Why is the holonomy of a Kramers doublet in SU(2) rather than U(2)?

For a twofold degenerate level the adiabatic holonomy is a 2×2 unitary matrix. I have read that for a Kramers doublet its determinant is 1 because "the connection is traceless", that the first Chern number vanishes, and that it takes five parameters to make two doublets cross. But I can change tr A by multiplying one basis vector by a phase, so what does the first statement mean? And where does the five come from? I would like a derivation, and a worked number for the Γ₈ Jahn–Teller level of an octahedral Ir⁴⁺ ion in an oxide.

Answer

The trace of A does depend on the basis. Time reversal singles out the bases of the form (a, Ta), and in each of them tr A = 0. The consequences, det U = 1 and tr F = 0, hold in every basis. The same structure leaves five real coefficients in the splitting of two doublets.

Premises and conventions

(P1) H(R) is a Hermitian operator on a finite-dimensional Hilbert space and depends smoothly on real parameters R.

(P2) There is an antiunitary operator T, independent of R, with T² = −1 and T H(R) T⁻¹ = H(R) for all R. The same R stands on both sides.

(P3) In the region where we transport states, the level E(R) is twofold degenerate and separated from all other levels by a nonzero gap. Its projector P(R) is then smooth.

(P4) The holonomy is defined in the adiabatic limit, for a closed loop inside that region.

The inner product is antilinear in its first slot. Antiunitarity means

T(λψ) = λ* Tψ,  ⟨Tφ|Tψ⟩ = ⟨ψ|φ⟩.  (1)

A star is complex conjugation, ᵀ the transpose and † the adjoint. Matrices are written row by row, and σ₁, σ₂, σ₃ are the Pauli matrices.

1. The Kramers pair

Let a be a normalised eigenvector with the real eigenvalue E, and put b = Ta. By (P2), Hb = THa = Eb, and by (1), b is normalised. Now set φ = a and ψ = Ta in (1):

⟨Ta|T²a⟩ = ⟨Ta|a⟩.

Since T² = −1, the left side is −⟨Ta|a⟩, so ⟨b|a⟩ = 0. Thus (a, Ta) is an orthonormal basis of the doublet. Call it a Kramers frame. A smooth one exists near any point: take a fixed vector v with P(R)v ≠ 0 and let a be P(R)v normalised.

Because Ta = b and Tb = −a, the operator T sends c₁a + c₂b to −c₂*a + c₁*b. On the column c of coefficients it acts as

c → εc*,  ε = [[0, −1], [1, 0]].  (2)

2. Connection, holonomy and curvature

Take any smooth orthonormal frame (u₁, u₂) of the doublet. By the adiabatic theorem, which applies under (P1), (P3) and (P4), a state that starts in the doublet stays in it:

ψ(t) = exp(−(i/ħ)∫E dt) [c₁u₁ + c₂u₂].

Insert this into iħ ∂ψ/∂t = Hψ and project on uⱼ. The terms with E cancel, and dcⱼ = −Σₖ ⟨uⱼ|duₖ⟩cₖ remains. In matrix form,

dc = iAc,  Aⱼₖ = i⟨uⱼ|duₖ⟩.  (3)

Differentiating ⟨uⱼ|uₖ⟩ = δⱼₖ shows that A is Hermitian, so the evolution of c is unitary. For a frame that returns to itself around the loop, the holonomy U is defined by c(end) = U c(start). It is the path-ordered exponential of i∮A, with later points to the left.

Write A = Σ A_μ dR^μ. The curvature is

F_μν = ∂_μA_ν − ∂_νA_μ − i[A_μ, A_ν].

The derivative terms give i⟨∂_μuⱼ|∂_νuₖ⟩ − (μ↔ν), and the product (A_μA_ν)ⱼₖ equals ⟨∂_μuⱼ|P|∂_νuₖ⟩. Hence

(F_μν)ⱼₖ = i⟨∂_μuⱼ|(1 − P)|∂_νuₖ⟩ − (μ↔ν).  (4)

Change the frame to u′ₖ = Σⱼ uⱼgⱼₖ, with g(R) unitary and single-valued. Then c′ = g†c, and

A′ = g†Ag + i g†dg,  F′ = g†Fg,  U′ = g₀†Ug₀,  (5)

where g₀ is the value of g at the base point of the loop. The rule for F follows from (4), because 1 − P annihilates the terms in which a derivative acts on g. So tr F, det U and the eigenvalues of U are independent of the frame, whereas tr A is not.

3. In a Kramers frame A is traceless

T is independent of R and commutes with multiplication by real numbers, so it commutes with derivatives with respect to real parameters: db = T da. Using (1) and then d⟨a|a⟩ = 0,

⟨b|db⟩ = ⟨Ta|T da⟩ = ⟨da|a⟩ = −⟨a|da⟩.

This says A₂₂ = −A₁₁, that is,

tr A = 0.  (6)

A is therefore a real combination of σ₁, σ₂ and σ₃.

Any other Kramers frame starts from a′ = αa + βb with |α|² + |β|² = 1. Its partner is fixed by (2) to be Ta′ = −β*a + α*b. The matrix relating the frames is

g = [[α, −β*], [β, α*]],  det g = 1.  (7)

This is the general element of SU(2). Kramers frames are thus related by SU(2) matrices, and each SU(2) matrix turns a Kramers frame into another.

This resolves your objection. Multiplying a by a phase multiplies Ta by the opposite phase, so rephasing one vector alone takes you out of the class of Kramers frames. For a general unitary g with det g = exp(iχ), Jacobi's formula gives tr(g†dg) = i dχ, and (5) and (6) give

tr A′ = −dχ.  (8)

The trace you can create in this way is the differential of a phase, whose integral around a loop is a multiple of 2π.

4. The holonomy lies in SU(2) = Sp(1)

We first need a Kramers frame that closes around the loop. Choose a smooth unit vector a along the path, which is an interval. The final frame (a, Ta) differs from the initial one by some g of the form (7). Since SU(2) is connected, it contains a smooth path from 1 to g⁻¹. Multiplying the frame by that path gives a Kramers frame that returns to itself. The argument does not require the loop to be contractible.

Let U(t) solve dU = iAU with U(0) = 1 in this frame. Jacobi's formula and (6) give

d(det U) = i (tr A) det U = 0,

and therefore

det U = 1,  U ∈ SU(2).  (9)

By (5) this holds in every closed frame. In a general frame the same calculation gives det U = exp(i∮tr A′), which is again 1 by (8). The eigenvalues of U are exp(iγ) and exp(−iγ) for some real γ, and tr U = 2 cos γ is real.

To see the symplectic structure, define Sp(1) as the group of unitary 2×2 matrices that commute with the map (2), so that Uε = εU*. Conjugate this equation and multiply it from the left by Uᵀ. Since UᵀU* = 1, it becomes UᵀεU = ε. Multiplying out shows that any 2×2 matrix obeys

UᵀεU = (det U) ε.

For a unitary U, commuting with T is therefore equivalent to det U = 1. The groups Sp(1) and SU(2) coincide, and (9) states that adiabatic transport carries Kramers partners into Kramers partners.

5. The first Chern number vanishes

A commutator has zero trace, so tr F_μν = ∂_μ tr A_ν − ∂_ν tr A_μ. This is zero in a Kramers frame. Such a frame exists near each point, and tr F is independent of the frame, so tr F = 0 throughout the region. For any closed oriented surface S on which (P3) holds,

C₁ = (1/2π) ∫_S tr F = 0.  (10)

The traceless part of F is not constrained by this argument. Step 7 gives a case in which it is nonzero.

6. Two doublets meet with codimension 5

Now let two doublets approach each other, while the four states together stay separated from the rest of the spectrum. Their span is smooth in R and invariant under T. Choose a Kramers pair (a₁, Ta₁) in it. By (1), the orthogonal complement of this pair within the span is also invariant under T, so it holds a second pair (a₂, Ta₂).

In the basis (a₁, Ta₁, a₂, Ta₂), T acts as (2) on each pair. Split H into 2×2 blocks. Premise (P2) requires εM*ε⁻¹ = M of each block M. For M = [[p, r], [w, z]],

εM*ε⁻¹ = [[z*, −w*], [−r*, p*]],

so the condition is z = p* and r = −w*. Each block has four real parameters and is a real combination of 1, iσ₁, iσ₂ and iσ₃, that is, a quaternion.

The diagonal blocks must also be Hermitian, which removes the iσₖ and leaves real multiples of the unit matrix. Call them h₀ + h₅ and h₀ − h₅. The upper off-diagonal block q is a free quaternion, and the lower one is q†. Hence

H = h₀ + [[h₅, q], [q†, −h₅]],  q = h₄ + i(h₁σ₁ + h₂σ₂ + h₃σ₃),  (11)

with all hₖ real and unit matrices understood. The Pauli algebra gives q†q = qq† = h₁² + h₂² + h₃² + h₄². On squaring H − h₀ the off-diagonal blocks cancel:

(H − h₀)² = D²,  D = √(h₁² + h₂² + h₃² + h₄² + h₅²).

Since H − h₀ is traceless, the levels are

E± = h₀ ± D,  (12)

each twofold. They meet if and only if all five of h₁, …, h₅ vanish. Suppose that the map from R to (h₁, …, h₅) has rank 5 at the crossing, which is the meaning of a generic crossing here. The implicit function theorem then makes the crossing set a submanifold of codimension 5. It is an isolated point in a five-parameter family.

The same count can be made for two single levels under other premises.

With no antiunitary symmetry, the 2×2 Hamiltonian is h₀ + h₁σ₁ + h₂σ₂ + h₃σ₃. Its gap is 2√(h₁² + h₂² + h₃²), and a generic crossing has codimension 3.

With T² = +1, the vectors v + Tv and i(v − Tv) are invariant under T for any v, and such vectors span the space. Their inner products are real by (1), so the Gram–Schmidt procedure yields an invariant orthonormal basis. In that basis T is complex conjugation and H is real, which forces h₂ = 0. The gap is 2√(h₁² + h₃²), and a generic crossing has codimension 2.

The codimensions are thus 2 for T² = +1, 3 without T, and 5 for T² = −1.

7. The holonomy in closed form

Take (11) as the whole Hamiltonian, in a fixed basis. Set h₀ = 0, since it contributes to the dynamical phase alone. For D > 0 write

h₅ = D cos θ,  q = D sin θ · n,

with 0 ≤ θ < π and n a quaternion obeying n†n = 1. Let W be the 4×2 matrix with upper block −sin(θ/2) n and lower block cos(θ/2) times the unit matrix. Block multiplication gives W†W = 1 and HW = −DW, so the columns of W span the lower doublet. Both blocks are quaternions, so the second column is T applied to the first, and W is a Kramers frame.

In A = iW†dW the terms with dθ cancel between the two blocks, leaving

A = i sin²(θ/2) n†dn.  (13)

Define loop k, for k = 1, 2 or 3, by holding D and θ fixed and setting

n = exp(iφσₖ) = cos φ + iσₖ sin φ,  0 ≤ φ ≤ 2π.

This is a circle in the plane of h₄ and hₖ. All three loops start at the same point, n = 1, and in the same frame. Along loop k we have n†dn = iσₖ dφ, so

A = −sin²(θ/2) σₖ dφ.

This matrix commutes with itself at different φ, so the path ordering drops out:

Uₖ = exp(−iγσₖ) = cos γ − iσₖ sin γ,  γ = π(1 − cos θ).  (14)

Its determinant is cos²γ + sin²γ = 1, as (9) requires. From [σ₁, σ₃] = −2iσ₂ we get

U₁U₃ − U₃U₁ = 2i sin²γ σ₂.  (15)

For sin γ ≠ 0 the order of the loops matters: for any normalised initial state in the doublet, the two final states differ by a vector of norm 2 sin²γ.

Letting θ vary as well sweeps out a sphere, on which

F_θφ = −½ sin θ σₖ.

With the orientation (θ, φ), the two eigenstates of σₖ, with eigenvalues s = ±1, carry the fluxes −2πs. Their Chern numbers are −1 and +1, and the sum is zero, in agreement with (10).

8. The same loop at finite speed

Equation (14) can be checked against the Schrödinger equation without the adiabatic theorem. Let φ = ωt, with period t₀ = 2π/ω. On loop k all blocks of H commute with σₖ, so the problem separates into two sectors s = ±1. With τ₁ and τ₃ the Pauli matrices acting on the block index, each sector has

H_s = D [[cos θ, sin θ exp(isφ)], [sin θ exp(−isφ), −cos θ]].

The substitution ψ = exp(isφτ₃/2) ξ gives ξ the constant Hamiltonian

(D cos θ + sħω/2) τ₃ + D sin θ τ₁.

Its eigenvalues are ±Ω_s, where, with x = ħω/D,

Ω_s = D √(1 + sx cos θ + x²/4).

Its axis makes an angle δ_s with the axis of H_s at φ = 0, given by

cos δ_s = D(1 + ½sx cos θ)/Ω_s,  sin δ_s = Dx sin θ/(2Ω_s).

After one period the factor exp(isπτ₃) equals −1. The amplitude for returning to the initial lower state, with the dynamical phase exp(iDt₀/ħ) divided out, is therefore

m_s = −exp(−iDt₀/ħ) [cos(Ω_s t₀/ħ) + i cos δ_s sin(Ω_s t₀/ħ)].  (16)

The probability of leaving the doublet is 1 − |m_s|² = sin²δ_s sin²(Ω_s t₀/ħ), which is at most sin²δ_s. Expanding in x, with Dt₀/ħ = 2π/x, gives cos δ_s = 1 + O(x²) and

(Ω_s − D)t₀/ħ = sπ cos θ + (π/4) x sin²θ + O(x²).

Since −exp(isπ cos θ) = exp(−isγ), it follows that

m_s = exp(−isγ) exp(iπx sin²θ/4) + O(x²).  (17)

As x → 0 these amplitudes tend to the eigenvalues of (14). At finite speed the two sectors share an extra phase proportional to x, so (P4) is needed for (9).

9. Numbers for a Γ₈ level of Ir⁴⁺

Model the ion as five d electrons in the t₂g shell of an oxygen octahedron, which leaves one hole. Spin–orbit coupling combines its effective orbital angular momentum 1 with its spin into a j = 1/2 doublet and a j = 3/2 quartet, the Γ₈ level. As premises of the model, keep the quartet alone, prepare the ion in it, apply no magnetic field, and treat the distortions of the octahedron as prescribed classical parameters that couple linearly.

Let J be the dimensionless j = 3/2 angular momentum, with Condon–Shortley phases and T|m⟩ = (−1)^(3/2 − m) |−m⟩. Then T² = −1, and T reverses J. Symmetrised products of two components of J are even under T, and displacements are unchanged by T, so (P2) holds for a coupling between them.

Let Q₁, Q₂, Q₃ be the t₂g distortions of types yz, zx, xy, and let Q₄, Q₅ be the e_g distortions of types x² − y² and 3z² − r². Cubic symmetry allows one coupling constant for each set, V_t and V_e. With {X, Y} = XY + YX, the Jahn–Teller Hamiltonian is

H = (V_t/√3) [Q₁{Jy, Jz} + Q₂{Jz, Jx} + Q₃{Jx, Jy}] + V_e [Q₄(Jx² − Jy²)/√3 + Q₅(Jz² − 5/4)].

In the basis (|−3/2⟩, −|3/2⟩, |1/2⟩, −|−1/2⟩), which consists of two Kramers pairs, this is the matrix (11) with h₀ = 0 and

(h₁, h₂, h₃) = V_t (Q₁, Q₂, Q₃),  (h₄, h₅) = V_e (Q₄, Q₅).

The five Jahn–Teller coordinates thus supply the five coefficients of step 6. For nonzero couplings the map has rank 5, and the quartet stays degenerate at the single point Q = 0.

Take the assumed couplings V_e = 0.5 eV/Å and V_t = 0.25 eV/Å. All results below belong to this model. Hold the tetragonal distortion at an assumed Q₅ = 0.04 Å, and drive

Q₄ = Q_a cos φ,  Qₖ = Q_b sin φ,

with k = 1 or k = 3 and the other two coordinates zero. For an assumed amplitude Q_a = 0.03 Å, the choice Q_b = V_e Q_a/V_t = 0.0600 Å makes this path loop k of step 7. Then

D = V_e √(Q₅² + Q_a²) = 25 meV,  cos θ = V_e Q₅/D = 0.800,

and the two doublets are 2D = 50 meV apart all along the loop. Equation (14) gives γ = 0.6283 rad and

Uₖ = 0.809 − 0.588 iσₖ,  tr Uₖ = 1.62,  det Uₖ = 1.

Loop 3, which uses the xy shear, multiplies a by exp(−iγ) and Ta by exp(iγ). Loop 1, which uses the yz shear, turns a into its partner Ta with probability sin²γ = 0.345. By (15), running the two loops in opposite orders gives final states that differ by a vector of norm 0.691.

For an assumed period t₀ = 10 ps, the speed parameter is x = 0.0165, and the probability of leaving the lower doublet in one loop is at most sin²δ₋ = 2.5 × 10⁻⁵, the larger of the two bounds. The phases of the amplitudes (16) are -0.6237 rad for s = +1 and 0.6330 rad for s = −1. Half their difference, 0.6283 rad, agrees with γ to better than one part in a thousand. Their mean, 0.0047 rad, is the finite-speed phase of (17), πx sin²θ/4 = 0.0047 rad. It goes to zero as t₀ grows, leaving the opposite phases ∓γ of an SU(2) holonomy.

Step 8 gives this approach to the adiabatic limit for any period: the plot shows by how much the phases of the exact amplitudes (16) exceed ∓γ as t₀ is varied, with D = 25 meV and cos θ = 0.800 held fixed. For fast loops the two sectors differ, but for slow ones both merge with the common phase πx sin²θ/4 of (17). This falls as 1/t₀, so the phases become opposite, as (9) requires, only in the adiabatic limit.

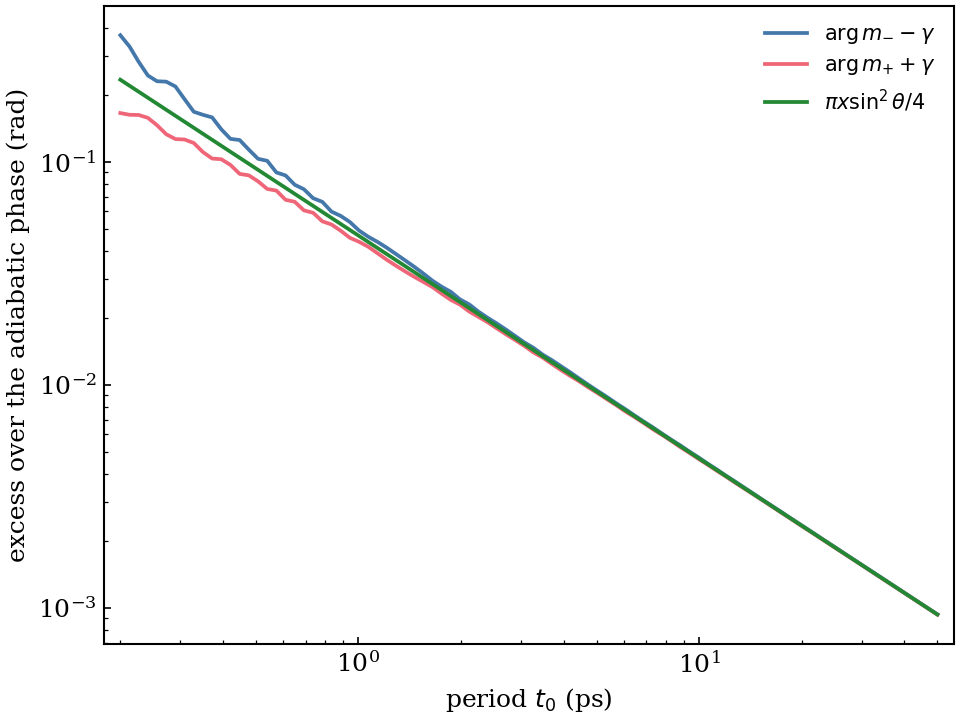

